# Phase diffusion and the linewidth of Josephson oscillations

## The general statement

**Student:** A junction at mean voltage $\bar V$ oscillates at $f_J=\bar V/\Phi_0$, with $\Phi_0=h/2e$. Why should the width of that line be set by the voltage noise at zero frequency instead of the noise at $f_J$?

**Lecturer:** Because the phase integrates the voltage, $d\varphi/dt=2\pi V/\Phi_0$. Let $V$ be stationary with an integrable autocovariance $C_V$, and take all spectra one-sided:

$$S_V(f)=2\int_{-\infty}^{\infty}C_V(s)\cos(2\pi fs)\,ds .$$

At long times the variance of the phase increment $\Delta\varphi$ over a time $t$ is

$$\Big(\frac{2\pi}{\Phi_0}\Big)^2\int_{-t}^{t}(t-|s|)\,C_V(s)\,ds\simeq 2D_\varphi t,\qquad D_\varphi=\frac{\pi^2S_V(0)}{\Phi_0^2}. \tag{1}$$

Add a second premise: the increment is Gaussian, with mean $2\pi f_Jt$ and variance $2D_\varphi|t|$. Then $\langle \mathrm e^{\mathrm i\Delta\varphi}\rangle=\exp(2\pi\mathrm i f_Jt-D_\varphi|t|)$, whose Fourier transform is the Lorentzian $2D_\varphi/[D_\varphi^2+4\pi^2(f-f_J)^2]$. It falls to half its height at $|f-f_J|=D_\varphi/2\pi$, so the full width is

$$\Delta f=\frac{D_\varphi}{\pi}=\frac{\pi S_V(0)}{\Phi_0^2}. \tag{2}$$

**Student:** The second premise does all the work. A junction is nonlinear, its phase does not advance uniformly, and I see no reason for Gaussian increments.

**Lecturer:** Then we calculate the width and $S_V(0)$ separately, in a model with a single variable, and compare them.

## One phase, three Fourier components

**Lecturer:** Take the resistively shunted junction: a supercurrent $I_c\sin\varphi$ in parallel with a resistor $R$ at temperature $T$, with no capacitance, fed by a constant current $I>I_c$. The resistor adds a Gaussian white noise current $I_n$ with the Nyquist spectrum $S_I=4k_BT/R$. Current conservation reads

$$\frac{\Phi_0}{2\pi R}\frac{d\varphi}{dt}=I-I_c\sin\varphi+I_n .$$

Define

$$x=\varphi-\frac{\pi}{2},\qquad a=\frac{I}{I_c},\qquad \omega_c=\frac{2\pi I_cR}{\Phi_0},\qquad \Gamma=\frac{2\pi k_BT}{\Phi_0I_c}.$$

With $\tau=\omega_ct$, a dot for $d/d\tau$ and $\xi=I_n/I_c$,

$$\dot x=a-\cos x+\xi,\qquad \langle\xi(\tau)\xi(\tau')\rangle=2\Gamma\,\delta(\tau-\tau'). \tag{3}$$

Without noise one turn takes $\int_0^{2\pi}dx/(a-\cos x)=2\pi/v$, where $v=\sqrt{a^2-1}$. The mean voltage and the differential resistance are therefore

$$\bar V=I_cRv=R\sqrt{I^2-I_c^2},\qquad R_d=\frac{d\bar V}{dI}=\frac{RI}{\sqrt{I^2-I_c^2}}=\frac{Ra}{v}.$$

From here on $\bar V$, $R_d$ and $f_J$ denote the noise-free values.

**Student:** That is my objection in formulas. The phase crawls at speed $a-1$ near $x=0$ and races at $a+1$ near $x=\pi$.

**Lecturer:** So use an angle that advances uniformly on the noise-free motion:

$$\theta(x)=v\int_0^x\frac{dx'}{a-\cos x'},\qquad \tan\frac{\theta}{2}=\sqrt{\frac{a+1}{a-1}}\,\tan\frac{x}{2}.$$

Both angles run over the whole real line and gain $2\pi$ per turn. Their difference is periodic and hence bounded, so they have the same diffusion constant. The half-angle relation gives $\cos\theta=(a\cos x-1)/(a-\cos x)$, or

$$(a-\cos x)(a+\cos\theta)=v^2. \tag{4}$$

Multiply (3) by $d\theta/dx=v/(a-\cos x)$ and use (4):

$$\dot\theta=v+Z(\theta)\,\xi,\qquad Z(\theta)=\frac{a+\cos\theta}{v}. \tag{5}$$

The whole nonlinearity now sits in the sensitivity $Z$, which has three Fourier components: a constant, $\mathrm e^{\mathrm i\theta}$ and $\mathrm e^{-\mathrm i\theta}$.

**Student:** You have traded additive noise for multiplicative noise, which needs an interpretation. And $\theta$ is not the current that oscillates.

**Lecturer:** I used the ordinary chain rule, so (5) is a Stratonovich equation, equivalent to (3). The supercurrent is $I_c\cos x$, and expanding (4) in a Fourier series gives

$$\cos x=\rho-2v\sum_{n=1}^{\infty}(-\rho)^n\cos n\theta,\qquad \rho=a-v .$$

Its $n$th harmonic follows $\mathrm e^{\mathrm in\theta}$. By the Josephson line I mean the $n=1$ line of this current.

## The voltage noise at zero frequency

**Student:** I can guess $S_V(0)$ without any of this. A slow current fluctuation moves the voltage along the current–voltage curve, so $S_V(0)=R_d^2S_I$.

**Lecturer:** That is the contribution of the constant in $Z$. To first order in $\xi$, evaluate $Z$ on the unperturbed motion $\theta=v\tau+\theta_0$, with $\theta_0$ uniformly distributed and independent of the noise:

$$\dot\theta-v=\frac{a}{v}\,\xi+\frac{1}{v}\,\xi\cos(v\tau+\theta_0).$$

The first term is yours, since $a/v=R_d/R$. The second multiplies the noise by the oscillation itself, and so shifts noise at $f_J$ down to zero frequency.

For any stationary noise with autocovariance $C_\xi(s)$, averaging over $\theta_0$ removes the cross term. The right side then has the autocovariance

$$\frac{a^2+\tfrac12\cos vs}{v^2}\,C_\xi(s).$$

Integrate over the lag $s$ and restore the units with the voltage scale $I_cR$. Since $\theta$ and $\varphi$ diffuse alike, (1) gives

$$S_V(0)=R_d^2\left[S_I(0)+\frac{I_c^2}{2I^2}\,S_I(f_J)\right]. \tag{6}$$

For the white Nyquist spectrum this is

$$S_V(0)=\frac{4k_BTR_d^2}{R}\left[1+\frac{I_c^2}{2I^2}\right]. \tag{7}$$

**Student:** The supercurrent contains every harmonic. Why is no noise mixed down from $2f_J$ or $3f_J$?

**Lecturer:** The noise is multiplied by $Z$, and $Z$ has no second or higher harmonic. By (4) it is proportional to the reciprocal of the noise-free speed, and that reciprocal is a constant plus one cosine of $\theta$.

## The width from one basis function

**Student:** I do not trust that expansion for the line shape. During one coherence time $1/D_\varphi$ the phase strays by more than a radian, yet you kept $Z$ on the unperturbed path.

**Lecturer:** Then expand an eigenvalue instead of a trajectory. By the Fokker–Planck equation belonging to (5), averages obey $d\langle F\rangle/d\tau=\langle\mathcal LF\rangle$, with

$$\mathcal L=v\,\partial_\theta+\Gamma\,(Z\partial_\theta)^2 .$$

Put $u_k=\mathrm e^{\mathrm ik\theta}$, $g=\Gamma/v^2$ and $A=a^2+\tfrac12$. Applying $Z\partial_\theta$ twice gives

$$\begin{aligned}\mathcal Lu_k={}&(\mathrm ikv-gAk^2)\,u_k-\frac{gak}{2}\big[(2k+1)u_{k+1}+(2k-1)u_{k-1}\big]\\&-\frac{gk}{4}\big[(k+1)u_{k+2}+(k-1)u_{k-2}\big].\end{aligned} \tag{8}$$

Periodic functions have integer $k=n$. At $g=0$ the eigenvalues $\mathrm inv$ are distinct, so the first-order shift is the diagonal element:

$$\lambda_n=\mathrm inv-gAn^2+O(g^2). \tag{9}$$

For the fundamental the expansion requires $gA\ll v$, a condition that does not involve the elapsed time. To lowest order the correlation function of $u_n$ is $\mathrm e^{\lambda_n\tau}$ for $\tau>0$. Each harmonic with $n^2gA\ll v$ is thus a Lorentzian, $n^2$ times as wide as the first.

Define the width of the fundamental at every order by $\Delta f=-\omega_c\,\mathrm{Re}\,\lambda_1/\pi$. The single function $u_1$ gives the first-order value

$$\Delta f_0=\frac{\omega_cgA}{\pi}=\frac{4\pi k_BTR}{\Phi_0^2}\,\frac{a^2+\tfrac12}{a^2-1}=\frac{4\pi k_BTR_d^2}{\Phi_0^2R}\left[1+\frac{I_c^2}{2I^2}\right]. \tag{10}$$

This is $\pi/\Phi_0^2$ times (7). Equation (2) has come out without a premise about Gaussian increments. Since $gA/v=\Delta f_0/2f_J$, the weak-noise condition says that the line is narrow compared with its frequency.

## Three basis functions, and a test of the general statement

**Student:** You dropped every off-diagonal term of (8). The agreement might not survive them.

**Lecturer:** Keep them. The function $\mathcal Lu_1$ contains no $u_{-1}$, and $u_0$ leads nowhere because $\mathcal Lu_0=0$. A chain of at most three couplings that starts and ends at $u_1$ therefore stays within $u_1,u_2,u_3$. These three functions determine $\lambda_1$ through order $g^3$. With the image of each function as a column, the matrix is

$$\mathrm iv\begin{pmatrix}1&0&0\\0&2&0\\0&0&3\end{pmatrix}-gA\begin{pmatrix}1&0&0\\0&4&0\\0&0&9\end{pmatrix}-g\begin{pmatrix}0&3a&3/2\\3a/2&0&15a/2\\1/2&5a&0\end{pmatrix}.$$

Solving its characteristic equation order by order gives

$$\lambda_1=\mathrm iv-gA+\mathrm i\,\frac{g^2(36a^2+3)}{8v}+\frac{g^3}{v^2}\left[\frac{(27a^2+3)A}{2}+\frac{45a^2}{4}\right]+O(g^4). \tag{11}$$

Each further order brings one real matrix element and one denominator proportional to $\mathrm iv$. The even orders are therefore imaginary and shift the line without broadening it. The first correction to the width is the $g^3$ term, which narrows the line.

**Student:** But $S_V(0)$ is corrected too. Perhaps (2) still holds.

**Lecturer:** We can find $S_V(0)$ from the same operator. Equation (8) holds for any real $k$; let $\lambda(k)$ be the eigenvalue that starts from $\mathrm ikv$. For small $k$ and long times, $\langle\mathrm e^{\mathrm ik\Delta\theta}\rangle\propto\mathrm e^{\lambda(k)\tau}$. So $\lambda(k)$ generates the cumulants of the increment per unit $\tau$, and its $k^2$ coefficient is $-D_\varphi/\omega_c$.

Write $-gM_{ml}$ for the noise part of the coefficient of $u_{k+m}$ in $\mathcal Lu_{k+l}$. Third-order perturbation theory contributes

$$\frac{g^3}{v^2}\left[\sum_{m,l}\frac{M_{0m}M_{ml}M_{l0}}{ml}-M_{00}\sum_m\frac{M_{0m}M_{m0}}{m^2}\right],$$

where $m$ and $l$ take the values $\pm1,\pm2$. Inserting the elements from (8) gives

$$\mathrm{Re}\,\lambda(k)=-gAk^2+\frac{g^3}{v^2}\big(B_0k^2+B_1k^4\big)+O(g^5), \tag{12}$$

$$B_0=\frac78(4a^2+1)A+\frac{15a^2}{4},\qquad B_1=\frac58(16a^2+1)A+\frac{15a^2}{2}.$$

At $k=1$ this reproduces the real part of (11). The diffusion constant takes its correction from $B_0$ alone, while the width takes it from $B_0+B_1$. With $\epsilon_j=g^2B_j/(v^2A)$, and up to relative terms of order $g^4$,

$$\frac{\pi S_V(0)}{\Phi_0^2}=\Delta f_0\,(1-\epsilon_0),\qquad \Delta f=\Delta f_0\,(1-\epsilon_0-\epsilon_1). \tag{13}$$

**Student:** So I was right that the phase is not Gaussian.

**Lecturer:** Yes. The $k^4$ term in (12) is a fourth cumulant, which a Gaussian lacks, and it makes the width smaller than (2) by the fraction $\epsilon_1$. That fraction is of second order in the temperature, so (2) holds in the weak-noise limit.

## Numbers

**Student:** How large is all this for a shunted niobium junction with $R$ = 1 Ω at 4.2 K?

**Lecturer:** Represent it by our model with an assumed critical current of 0.1 mA; the numbers are then the model's. The noise strength is $\Gamma$ = 0.00176.

At a bias of 0.125 mA we have $a=5/4$ and $v=3/4$. The mean voltage is 0.0750 mV, the frequency is 36.3 GHz, and $R_d$ = 1.67 Ω. The bracket in (7) is 1.32, so $S_V(0)$ = 8.50 × 10⁻²² V²/Hz and $\Delta f_0$ = 625 MHz.

Your guess $R_d^2S_I$ would give 473 MHz. The down-mixed noise supplies the remaining fraction $1/(2a^2+1)$ of the width, or 24.2 %. The expansion parameter $gA/v$ is 0.00861, and the corrections are $\epsilon_0$ = 0.016 % and $\epsilon_1$ = 0.038 %. The latter is the amount by which (2) is off at this bias.

The same formulas at several biases give:

| $I$ (mA) | $f_J$ (GHz) | $R_d$ (Ω) | $1+I_c^2/2I^2$ | $\Delta f_0$ (MHz) | $\epsilon_0+\epsilon_1$ (%) |
|---|---|---|---|---|---|
| 0.11 | 22.2 | 2.40 | 1.41 | 1390 | 0.86 |
| 0.125 | 36.3 | 1.67 | 1.32 | 625 | 0.054 |
| 0.15 | 54.1 | 1.34 | 1.22 | 375 | 0.0065 |
| 0.2 | 83.8 | 1.15 | 1.125 | 256 | 7.5 × 10⁻⁴ |

**Student:** The line narrows as the bias rises. Can I make it as narrow as I like? And (10) diverges at $I=I_c$, which I do not believe.

**Lecturer:** The bias factor in (10) equals $1+3/(2v^2)$, which exceeds one. So $\Delta f_0$ falls towards $4\pi k_BTR/\Phi_0^2$ = 170 MHz, a limit independent of $I_c$. At the other end, $gA/v=\Gamma A/v^3$ grows without bound as $I\to I_c$. The divergence lies outside the condition under which (10) was derived.

The plot below shows $\Delta f_0$ against the bias for $R$ = 1 Ω, $T$ = 4.2 K and $I_c$ = 0.1 mA, together with the width $\pi R_d^2S_I/\Phi_0^2$ that your guess gives from the slow noise alone. The gap between the curves is the noise mixed down from $f_J$. It closes as the bias rises, and both curves approach the limit of 170 MHz from above.

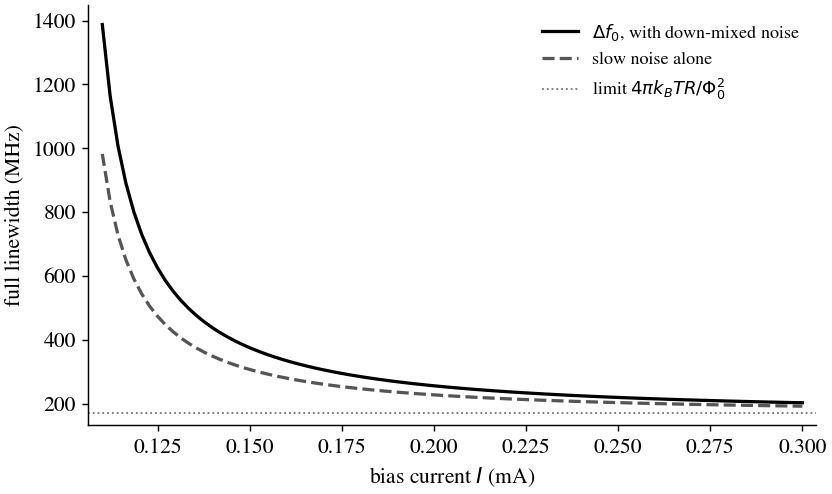

**Student:** You also took the noise to be white all the way up to $f_J$.

**Lecturer:** Equation (6) lets us vary that premise. Keep the noise a classical current, but give it the symmetrised fluctuation–dissipation spectrum, so that $S_I(f_J)=(4k_BT/R)\,y\coth y$ with $y=hf_J/2k_BT$. At 0.125 mA, $y$ = 0.207. Then $S_V(0)$ rises by the fraction $(y\coth y-1)/(2a^2+1)$, or 0.35 %, which is larger than $\epsilon_0+\epsilon_1$ at that bias.

For a sinusoidal supercurrent, no capacitance, a constant bias $I>I_c$, white thermal noise and $\Delta f_0\ll f_J$, the result to first order in the noise strength is a Lorentzian line of full width

$$\Delta f=\frac{\pi S_V(0)}{\Phi_0^2}=\frac{4\pi k_BT}{\Phi_0^2}\,\frac{R_d^2}{R}\left[1+\frac{I_c^2}{2I^2}\right].$$